**Student:** In first-order desorption every molecule has the same chance to leave, wherever it sits. What changes if molecules leave at the edges of holes?

**Lecturer:** The loss rate then follows the length of edge instead of the number of molecules. We will find that length from four premises.

1. The monolayer is a continuum of uniform density on a large flat surface. Its relative coverage $\theta$ is the fraction of the area still covered.
2. At time $t=0$ there are holes of zero radius at $n$ centres per unit area, placed independently and with uniform probability. No holes form later.
3. Molecules leave at the hole edges and nowhere else. They do not return, and the remaining film does not spread. The bare region is the union of discs around the centres, whose radii grow at the speed $v=v_0\exp(-E/kT)$. Here $k$ is Boltzmann's constant, and $v_0$ and the activation energy $E$ are positive constants.
4. The temperature $T$ is uniform over the surface. It is either constant or rises as $T=T_0+bt$, with heating rate $b>0$.

All discs then have the same radius,

$$r(t)=\int_0^t v\,dt'. \tag{1}$$

I write time derivatives with a dot and call $\Phi=-\dot\theta$ the loss rate. "The peak" means the maximum of $\Phi$, and a subscript $p$ marks values there.

**Student:** Then the bare fraction is $\pi nr^2$ and $\theta=1-\pi nr^2$. But that turns negative.

**Lecturer:** It does because you count an area twice where two discs overlap. Ask instead for the probability that a chosen point is still covered. It is covered if no centre lies within a distance $r$ of it. On a surface of area $A$, one centre misses the disc of radius $r$ around the point with probability $1-\pi r^2/A$. The $nA$ centres are independent, so the probabilities multiply:

$$\theta=\lim_{A\to\infty}\left(1-\frac{\pi r^2}{A}\right)^{nA}=e^{-s},\qquad s\equiv\pi nr^2. \tag{2}$$

The limit follows from $nA\ln(1-\pi r^2/A)\to-\pi nr^2$. Averaged over the surface, this probability is the mean covered fraction. Your expression consists of the first two terms of the series of $e^{-s}$.

**Student:** I am not convinced that this handles merging. When two holes meet, part of their edge disappears, and no molecules can leave from there.

**Lecturer:** Then count the edge directly. The circles have a total length $2\pi nr$ per unit area. A point on one circle borders the film if no other centre lies within $r$ of it. By independence, that has probability $\theta$. The active edge length per unit area is therefore $2\pi nr\theta$, and it advances at speed $v$:

$$\Phi=2\pi nrv\,e^{-s}. \tag{3}$$

Differentiating (2) with $\dot r=v$ gives the same expression, so the lost edge is already accounted for.

**Student:** So the rate starts at zero because there is no edge, and it dies away because there is no film. Where is the maximum?

**Lecturer:** Take the logarithmic derivative of (3). Since $\dot s=2sv/r$,

$$\frac{\dot\Phi}{\Phi}=\frac{v}{r}+\frac{\dot v}{v}-\frac{2sv}{r}=\frac{v}{r}\,(1+G-2s),\qquad G\equiv\frac{r\dot v}{v^2}. \tag{4}$$

The three terms describe the lengthening of the circles, the speeding up of the edges and the loss of film. The pure number $G$ is the ratio of the second to the first. Setting $\dot\Phi=0$ gives

$$s_p=\frac{1+G_p}{2},\qquad \theta_p=\exp\!\left(-\frac{1+G_p}{2}\right). \tag{5}$$

At constant temperature $\dot v=0$, so $G=0$ and $r=vt$. The bracket in (4) becomes $1-2\pi nv^2t^2$, which changes sign once, from positive to negative. The isothermal peak is therefore at

$$t_p=\frac{1}{v\sqrt{2\pi n}},\qquad \theta_p=e^{-1/2}. \tag{6}$$

This coverage, 0.61, is independent of $n$, $v_0$, $E$ and the temperature.

**Student:** In a ramp you need $G$, and $G$ contains the integral of an Arrhenius factor. I suppose this is where you approximate.

**Lecturer:** We can keep the integral and put bounds on it. Define

$$x=\frac{E}{kT},\qquad x_0=\frac{E}{kT_0},\qquad \Delta=x_0-x.$$

With $dt'=dT'/b$, equation (1) reads

$$r=\frac{v_0}{b}\int_{T_0}^{T}e^{-E/kT'}\,dT'.$$

Substitute $E/kT'=x+u$. Then $dT'=-(E/k)\,du/(x+u)^2$, and $u$ runs from $\Delta$ down to $0$. Taking out the factor $E/(kx^2)=kT^2/E$ leaves

$$r=\frac{v\,kT^2}{bE}\int_0^{\Delta}\frac{e^{-u}\,du}{(1+u/x)^2}.$$

The Arrhenius law gives $\dot v/v=bE/(kT^2)$, so the definition in (4) becomes $G=rbE/(vkT^2)$. The remaining integral is thus $G$ itself:

$$r=\frac{v\,kT^2}{bE}\,G,\qquad G=\int_0^{\Delta}\frac{e^{-u}\,du}{(1+u/x)^2}. \tag{7}$$

For $u\ge0$ the function $(1+u/x)^{-2}$ is at most $1$. Being convex, it also lies above its tangent at $u=0$, which is $1-2u/x$. Use $\int_0^\Delta e^{-u}du=1-e^{-\Delta}$ and $\int_0^\Delta ue^{-u}du<1$ to obtain

$$1-\varepsilon<G<1,\qquad \varepsilon\equiv\frac{2}{x}+e^{-\Delta}. \tag{8}$$

**Student:** Before you use that: $G$ now changes with time. How do you know that (5) has one solution, and that it is a maximum?

**Lecturer:** Follow the bracket $D=1+G-2s$ in (4). It starts at $1$. It eventually turns negative, because $G<1$ while $s$ grows without bound. So it has a zero. Logarithmic differentiation of $G=rbE/(vkT^2)$, with $\dot v/v=Gv/r$, gives

$$\dot G=\frac{v}{r}\,G(1-G)-\frac{2bG}{T}<\frac{v}{4r},$$

since $G(1-G)\le 1/4$. At any zero of $D$ we have $s\ge1/2$, so $2\dot s=4sv/r\ge2v/r$. Hence $\dot D=\dot G-2\dot s<0$ at every zero. A continuous function that crosses zero downward each time cannot cross twice. There is one peak, and it is a maximum.

Now insert (8) into (5):

$$e^{-1}<\theta_p<e^{-1+\varepsilon_p/2}. \tag{9}$$

If $E\gg kT_p$ and $\Delta_p\gg1$, then $\varepsilon_p\to0$ and the peak coverage tends to $e^{-1}$, which is 0.37. In this limit $G_p\to1$: the speeding up of the edges contributes as much to (4) as the lengthening of the circles, and $s$ must reach twice its isothermal value to balance them.

**Student:** That looks contradictory. If I heat more and more slowly, I must recover the isothermal experiment. Yet your $e^{-1}$ does not contain $b$.

**Lecturer:** Your limit violates the second condition, $\Delta_p\gg1$, which says that the ramp starts well below the peak. From (5) and (8), $s_p<1$, so $r_p<1/\sqrt{\pi n}$. The edges move at least as fast as they do at $T_0$, so $t_p<1/[\sqrt{\pi n}\,v(T_0)]$, whatever the heating rate.

Let $b\to0$ at fixed $T_0$. Then $T_p-T_0=bt_p\to0$, and so $\Delta_p\to0$. The integrand in (7) is at most $1$, so $G_p\le\Delta_p\to0$, and (5) returns $e^{-1/2}$. Your two cases are the two ends of the range $0<G_p<1$.

**Student:** All right. What I would read off a ramp, though, is the peak temperature.

**Lecturer:** Take the square root of the first equation in (5), $\sqrt{\pi n}\,r_p=\sqrt{(1+G_p)/2}$, and insert $r_p$ from (7). Solving for $E/(kT_p^2)$ gives

$$\frac{E}{kT_p^2}=f\,\sqrt{\pi n}\,\frac{v_0}{b}\,e^{-E/kT_p},\qquad f\equiv G_p\sqrt{\frac{2}{1+G_p}}. \tag{10}$$

For $0<G_p<1$ we have $1+G_p<2$ and $2G_p^2<1+G_p$, so $G_p<f<1$. Under premises 1 to 4, with $E\gg kT_p$ and $\Delta_p\gg1$, the factor $f$ therefore tends to $1$, and

$$\boxed{\;\frac{E}{kT_p^2}\simeq\sqrt{\pi n}\,\frac{v_0}{b}\,e^{-E/kT_p},\qquad \theta_p\simeq e^{-1}\;} \tag{11}$$

**Student:** You have dropped a correction of order $kT/E$. Doesn't that shift the peak temperature by the same fraction?

**Lecturer:** The shift is of higher order, because the temperature sits in an exponent. Introduce the frequency $\nu=\sqrt{\pi n}\,v_0$. Let $T_a$ be the temperature that solves (11) as an equality, and let $x_a=E/kT_a$. Equations (10) and (11) become

$$x_p^2e^{x_p}=f\,\frac{\nu E}{kb},\qquad x_a^2e^{x_a}=\frac{\nu E}{kb}.$$

Divide the second by the first and take the logarithm:

$$(x_a-x_p)+2\ln\frac{x_a}{x_p}=-\ln f>0.$$

Both terms on the left have the sign of $x_a-x_p$, so $0<x_a-x_p<-\ln f$. Since $T_a/T_p=x_p/x_a$,

$$0<\frac{T_p-T_a}{T_p}<\frac{-\ln f}{x_a}. \tag{12}$$

For $\varepsilon_p<1$ we also have $-\ln f<-\ln(1-\varepsilon_p)$. When $e^{-\Delta_p}$ is small compared with $2/x_p$, the bound on the relative shift is therefore of order $(kT_p/E)^2$.

**Student:** Then I have a different objection. Take a film with no holes that desorbs by first order, $\dot\theta=-\nu e^{-E/kT}\theta$, with your $\nu$ as its prefactor. Wouldn't it give the same peak? If so, the ramp says nothing about holes.

**Lecturer:** In the limit of (11) it gives the same peak temperature and the same peak coverage, but a different width. Integrate your rate law and use (1):

$$\theta_{\text{first}}=\exp\!\left(-\nu\int_0^t e^{-E/kT}dt'\right)=\exp\!\left(-\sqrt{\pi n}\,r\right)=e^{-\sqrt s}.$$

To compare the shapes, measure temperature from the peak of the hole model by $z=E(T-T_p)/(kT_p^2)$. Then $T=T_p(1+z/x_p)$ and $x_p-x=z/(1+z/x_p)$. Let $x_p$ and $\Delta_p$ become large at fixed $z$. In (7), $G\to1$, $T/T_p\to1$ and $v/v_p\to e^z$, so $r/r_p\to e^z$. Because $s_p\to1$, we have $s\to e^{2z}$. The two curves become

$$-\frac{d\theta}{dz}=2e^{2z}\exp\!\left(-e^{2z}\right),\qquad -\frac{d\theta_{\text{first}}}{dz}=e^{z}\exp\!\left(-e^{z}\right). \tag{13}$$

Both are proportional to $qe^{-q}$, with $q=e^{2z}$ for holes and $q=e^z$ for first order. This function peaks at $q=1$, so both curves peak at $z=0$ with coverage $e^{-1}$.

The half-height points solve $qe^{-q}=1/(2e)$. The roots are $q_-$ = 0.232 and $q_+$ = 2.68. For holes they are separated by $\tfrac12\ln(q_+/q_-)$ in $z$, so the full width at half maximum in temperature is

$$W\simeq\frac12\ln\!\left(\frac{q_+}{q_-}\right)\frac{kT_p^2}{E}. \tag{14}$$

The numerical factor in front of $kT_p^2/E$ is 1.22. The first-order peak is twice as wide and half as high.

**Student:** But I don't know $E$ beforehand. I could fit the narrow peak with a first-order law and twice the activation energy.

**Lecturer:** For a single ramp you could, by adjusting the prefactor too. So vary the heating rate. The logarithm of (11) is

$$\ln\frac{b}{T_p^2}\simeq\ln\frac{\nu k}{E}-\frac{E}{kT_p},$$

with the same units used in both logarithms. A plot of $\ln(b/T_p^2)$ against $1/T_p$ has slope $-E/k$. For a film that obeys our premises, the peak shift gives $E$, while your first-order reading of the width gives $2E$. A hold at constant temperature also separates the two laws: the first-order rate falls from the start, whereas (3) rises from zero to the peak (6).

Neither experiment separates $n$ from $v_0$. By (1) and (2), $s=\nu^2\left(\int_0^t e^{-E/kT}dt'\right)^2$, so the coverage depends on them through $\nu$ alone. By (10), making $n$ four times larger has the same effect on $T_p$ as halving $b$.

**Student:** Let me see numbers. What about dodecanethiol on Au(111), heated at 1 K/s?

**Lecturer:** We represent that layer by a model film obeying premises 1 to 4, and start the ramp at $T_0$ = 300 K. I assume $E$ = 1.1 eV, $v_0$ = 1000 m/s and $n$ = 10¹⁰ cm⁻². These are round model parameters, so the results belong to the model and are not measured properties of the thiol layer.

The parameters give $\nu$ = 1.77 × 10¹⁰ s⁻¹. Solving (10) together with the integral (7) gives $x_p$ = 26.4, $\Delta_p$ = 16.1, $G_p$ = 0.932 and $f$ = 0.948. The last column below follows from this solution, with the width taken from the half-height points of (3). The middle column uses (11), (14) and $s_p=1$.

| Quantity | Limiting formulas | With $G$ retained |
|---|---|---|
| Peak temperature (K) | 481.7 | 482.6 |
| Coverage at the peak | 0.368 | 0.381 |
| Disc radius at the peak (nm) | 56.4 | 55.4 |
| Full width at half maximum (K) | 22.2 | 21.0 |

The peak temperatures differ by 0.90 K, within the bound of 0.97 K from (12). The peak coverage lies between the bounds 0.368 and 0.382 from (9).

Compared with a first-order film of the same $\nu$ and $E$, the film with holes peaks at nearly the same temperature, but its peak is about half as wide and twice as high. The figure shows both loss rates against temperature for our model parameters, in a ramp from 300 K at 1 K/s. The limiting shape (13) for holes, centred on $T_a$ = 481.7 K, stays close to the full rate (3), with a slightly lower and wider peak.

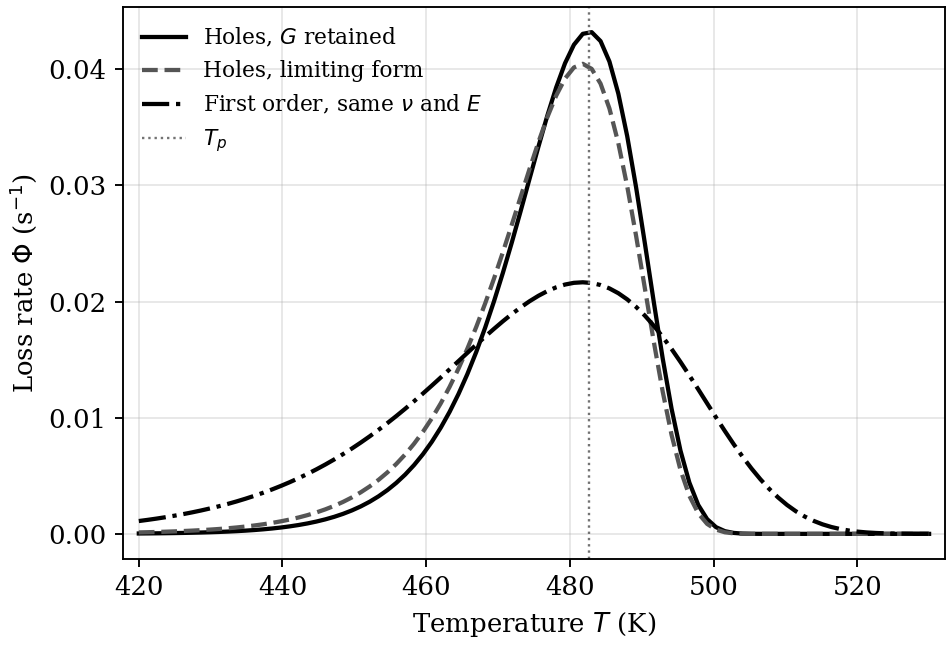

If a fresh model film is instead held at 482.6 K, equation (6) puts its greatest loss rate 12.2 s after the start, at a coverage of 0.61. Heated at 1 K/s, the same film loses molecules fastest as it passes through that temperature, when its coverage has already fallen to 0.38.